\section*{How strongly does doping drive fluorine etching?}

Fluorine atoms etch n-type silicon that contains 10¹⁸ donor atoms per $\mathrm{cm^3}$ at 300 K. This is the chemical concentration $C$. A reading of the electron density in the neutral bulk gives 4 × 10¹⁷ $\mathrm{cm^{-3}}$. By what factor must a small fractional change in $C$ be multiplied to give the fractional change in etch rate?

\subsection*{Premises}

The model takes the rate, at fixed fluorine flux and temperature, as proportional to the areal density $S$ of singly charged fluorine anions on the surface. Their supply follows the surface electron density $n_s$:
\begin{equation}
S=K n_s,\qquad n_s=N_D e^{-u}. \label{eq:supply}
\end{equation}
Here $K$ is a fixed length, assumed to be 1000 nm, and $u$ is the upward band bending at the surface divided by $kT$. The charge $q$ is positive. $N_D$ counts active donors, each of which carries one positive charge and supplies one electron. Inactive donors are neutral. Doping is uniform in depth, electrons obey Boltzmann statistics, and acceptors and holes are left out.

The anion charge is balanced by a layer of width $W$ emptied of electrons, so $S=N_DW$.

\textbf{Predict:} how does the bending depend on $S$ at fixed $N_D$?

The field at depth $x$ has magnitude $qN_D(W-x)/\varepsilon$. Its integral from $0$ to $W$ is $qN_DW^2/(2\varepsilon)$. Multiplying by $q/kT$ and inserting $W=S/N_D$ gives a quadratic dependence:
\begin{equation}
u=\frac{q^2S^2}{2\varepsilon N_DkT}. \label{eq:bending}
\end{equation}
The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, with $\varepsilon_r=$ 11.7 for silicon (compiled value, Ioffe Institute).

Inserting \eqref{eq:supply} into \eqref{eq:bending} leaves one equation for $u$:
\begin{equation}
u e^{2u}=\lambda,\qquad \lambda=\frac{q^2K^2N_D}{2\varepsilon kT},
\qquad u=\tfrac12 W_0(2\lambda), \label{eq:closed}
\end{equation}
where $W_0$ is the principal Lambert function, defined by $W_0(z)e^{W_0(z)}=z$.

\subsection*{An attempt that is wrong}

\textbf{This attempt contains an error and its answer is wrong.} Look for the faulty line as you read.

The wafer contains $C$ donors per unit volume, so set
\begin{equation}
N_D=C. \label{eq:fault}
\end{equation}
Equation \eqref{eq:closed} then gives $u=$ 4.41, and \eqref{eq:supply} gives $S=$ 1.21 × 10¹² $\mathrm{cm^{-2}}$.

For the exponent, take logarithms of \eqref{eq:supply} and \eqref{eq:bending} and differentiate at fixed $K$ and $T$:
\begin{equation}
d\ln S=d\ln C-du,\qquad du=u\,d\ln(S^2/C).
\end{equation}
Eliminating $du$ yields
\begin{equation}
\frac{d\ln S}{d\ln C}=\frac{1+u}{1+2u}. \label{eq:wrong}
\end{equation}
The attempt therefore reports an exponent of 0.551. This is the wrong answer.

\subsection*{The symptom}

\textbf{Predict:} what electron density does this attempt imply deep in the wafer, where the bands are flat?

Neutrality requires the electron density there to equal the density of positive donors. With \eqref{eq:fault} that is 10¹⁸ $\mathrm{cm^{-3}}$. The reading is 4 × 10¹⁷ $\mathrm{cm^{-3}}$. The attempt contradicts the bulk reading before any surface chemistry enters.

\subsection*{The faulty line}

The fault is \eqref{eq:fault}. An inactive donor supplies no electron to \eqref{eq:supply} and no positive charge to \eqref{eq:bending}. Both equations need the active concentration, which the bulk reading supplies: $N_D=$ 4 × 10¹⁷ $\mathrm{cm^{-3}}$.

\textbf{Predict:} is it enough to put this value into $u$ and keep \eqref{eq:wrong}?

It is not. The question concerns a change in $C$, so the response of $N_D$ to $C$ is needed as well.

\subsection*{The mended derivation}

First find the exponent with respect to active donors. The logarithmic form of \eqref{eq:supply} is
\begin{equation}
d\ln S=d\ln N_D-du,
\end{equation}
and that of \eqref{eq:bending} is
\begin{equation}
du=u\,d\ln(S^2/N_D).
\end{equation}
Substitution gives $(1+2u)\,d\ln S=(1+u)\,d\ln N_D$, hence
\begin{equation}
\beta\equiv\frac{d\ln S}{d\ln N_D}=\frac{1+u}{1+2u}. \label{eq:beta}
\end{equation}

\textbf{Predict:} what are the two ends of this expression?

As $u\to0$, $\beta\to1$. As $u\to\infty$, $\beta\to\tfrac12$. Between them $d\beta/du=-1/(1+2u)^2$ is negative, so $\beta$ falls steadily. More donors supply more electrons, but the added anions raise the barrier that those electrons must cross.

Next connect $N_D$ to $C$. Let activation follow the assumed saturation law
\begin{equation}
N_D=\frac{C\,C_s}{C+C_s}, \label{eq:activation}
\end{equation}
with $C_s$ held fixed as $C$ changes. The two given concentrations fix $C_s=N_DC/(C-N_D)=$ 6.67 × 10¹⁷ $\mathrm{cm^{-3}}$. Differentiation gives
\begin{equation}
\frac{d\ln N_D}{d\ln C}=\frac{C_s}{C+C_s}=\frac{N_D}{C}.
\end{equation}
The chain rule then answers the question:
\begin{equation}
\boxed{\frac{d\ln S}{d\ln C}=\frac{N_D}{C}\,\frac{1+u}{1+2u}} \label{eq:answer}
\end{equation}

With the active concentration, \eqref{eq:closed} gives $u=$ 4.00 and \eqref{eq:beta} gives $\beta=$ 0.556. The exponent with respect to chemical concentration is 0.222. These values belong to the model with its assumed $K$ and activation law.

\subsection*{The size of the error}

\begin{center}
\begin{tabular}{lcc}
Quantity & Wrong attempt & Mended \\
\hline
Donor density used ($\mathrm{cm^{-3}}$) & 10¹⁸ & 4 × 10¹⁷ \\
Bending $u$ & 4.41 & 4.00 \\
Anion density $S$ ($\mathrm{cm^{-2}}$) & 1.21 × 10¹² & 7.32 × 10¹¹ \\
$d\ln S/d\ln C$ & 0.551 & 0.222
\end{tabular}
\end{center}

The slip overstates the exponent by a factor of 2.48 and the anion density, hence the rate at equal flux, by a factor of 1.66.

\textbf{Predict:} which part of the slip dominates the error in the exponent?

The factor splits into two. Using the wrong $u$ in \eqref{eq:beta} contributes 0.992, and omitting the activation slope contributes $C/N_D=$ 2.50. The omitted slope dominates.

The chemical concentration $C$ is varied in the plot, with $T=$ 300 K, $K=$ 1000 nm and $C_s=$ 6.67 × 10¹⁷ $\mathrm{cm^{-3}}$ held fixed. At the low end, where nearly all donors are active, the two exponents almost agree. As $C$ rises, the wrong exponent stays slightly above one half, while the mended one falls close to zero.

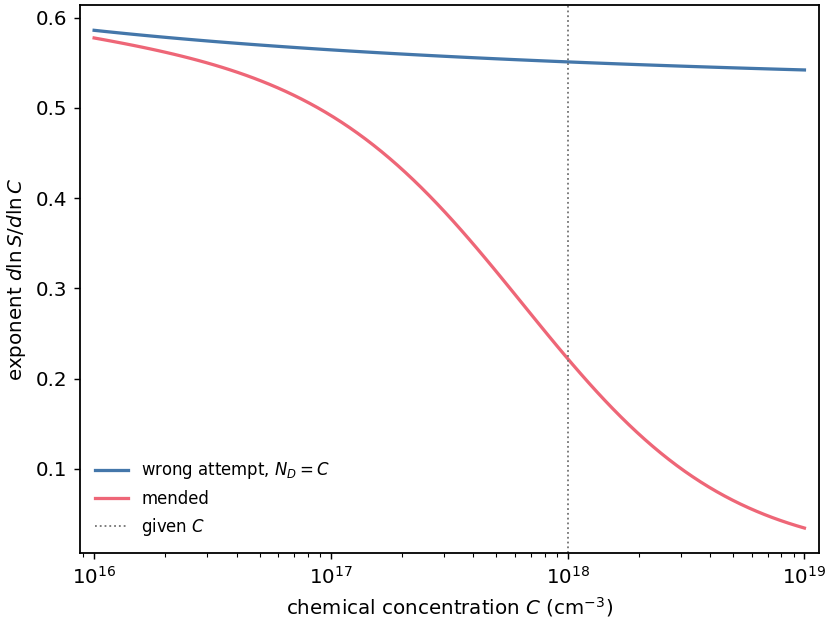

\subsection*{Does the weak-bending end survive?}

Equation \eqref{eq:bending} neglects electrons inside the layer, yet at small $u$ the layer still holds them. Restore them. Let $\psi(x)$ be the local upward bending divided by $kT$, with $\psi(0)=u$ and $\psi\to0$ in the bulk. Poisson's equation becomes
\begin{equation}
\psi''=\frac{q^2N_D}{\varepsilon kT}\left(1-e^{-\psi}\right).
\end{equation}
Multiply by $\psi'$, integrate from the bulk to the surface, and use Gauss's law, $\varepsilon kT|\psi'(0)|/q=qS$:
\begin{equation}
\frac{q^2S^2}{2\varepsilon N_DkT}=g(u),\qquad g(u)=u-1+e^{-u}.
\end{equation}
With \eqref{eq:supply} this gives $g e^{2u}=\lambda$. Thus, up to constants, $\ln N_D=\ln g+2u$ and $\ln S=\ln g+u$. Dividing their derivatives with respect to $u$ gives
\begin{equation}
\frac{d\ln S}{d\ln N_D}=\frac{g'/g+1}{g'/g+2}=\frac{u}{2u-1+e^{-u}}.
\end{equation}
The limits are again $1$ and $\tfrac12$. For the active concentration used here, this exponent is 0.568, against 0.556 from \eqref{eq:beta}. Multiplied by $N_D/C$, it gives 0.227 with respect to chemical concentration.